# Choosing the Step for a Derivative from Overlaps

The diagonal Born–Oppenheimer correction $B$ measures how fast the electronic state changes when a nucleus moves. To compute it, displace a nucleus by $+\delta$ and $-\delta$ and take the overlap $S$ of the two electronic states. For each direction, $(1-S)/(2\delta^2)$ then approximates the squared norm of the derivative. Here the method is tested on two separate hydrogen atoms, using analytic 1s overlaps and letting each be wrong by up to $\eta$ in the worst direction.

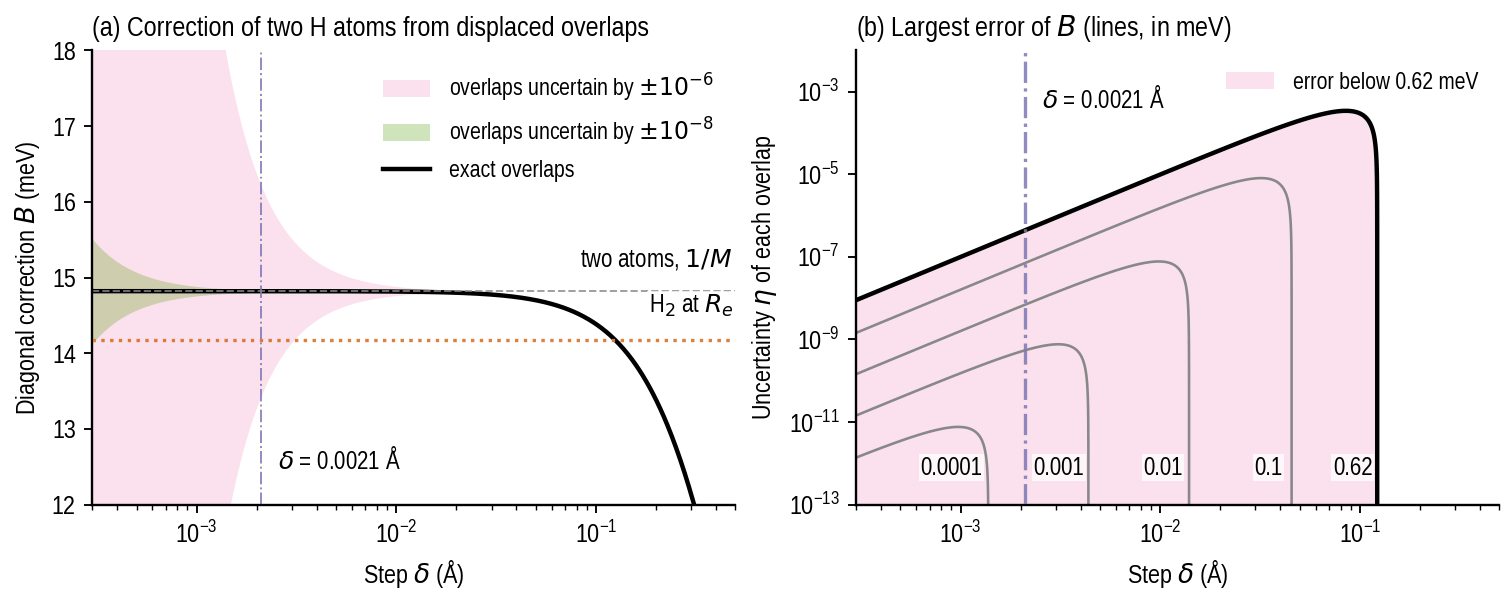

**Nayeli:** At the marked step, the black curve in (a) is flat. So the step is settled, and only the overlaps limit us. Converge them further and $B$ becomes as accurate as we like.

**Tomasz:** I think the step sets a limit of its own, even there.

**Nayeli:** I see no sign of one. What I see is the pink band, about 1.4 meV to either side of 14.8. That's a tenth of $B$, from an overlap error of $10^{-6}$.

**Tomasz:** Which tells you how small the signal is. If $10^{-6}$ spoils a tenth of it, $1-S$ is only about $10^{-5}$. I agree that better overlaps help. Now follow the marked step down in (b), which is what converging them means. Which contours do you cross?

**Nayeli:** 0.62, 0.1, 0.01, 0.001. Then I reach the bottom of the panel. The 0.0001 contour closes to the left of our line.

**Tomasz:** So no overlap, however accurate, gets you inside it at this step.

**Nayeli:** Then you're right, there is a floor. Can we say how high?

**Tomasz:** Use the vertical walls, where only the step matters. From the 0.001 wall to the 0.1 wall, $\delta$ grows about tenfold and the error a hundredfold, so the error goes as $\delta^2$. Our step is about 1.5 times the one at the 0.0001 wall.

**Nayeli:** That makes $0.0001\times1.5^2\approx0.0002$ meV. Far too small to show in (a), and harmless for most purposes. But then why not take a smaller step and be safe?

**Tomasz:** Look at the sloping sides. There the error is $\eta$ divided by $\delta^2$, so halving the step demands overlaps four times as accurate.

**Nayeli:** So if I want 0.01 meV, I should sit under the top of that contour, to the right of our line. How much looser could the overlaps be there?

**Tomasz:** Compare the height of the top with the height where our line cuts the same contour.

**Nayeli:** About a decade, just for moving the step. And the tops themselves drop by two decades from one contour to the next, from 0.1 down to 0.0001.

**Tomasz:** Because a tenfold smaller error needs a tenfold smaller $\delta^2$, and that shrinks the signal $1-S$ tenfold as well. You need a tenth of the relative error on a tenth of the signal: overlaps a hundred times as accurate, even with the best step.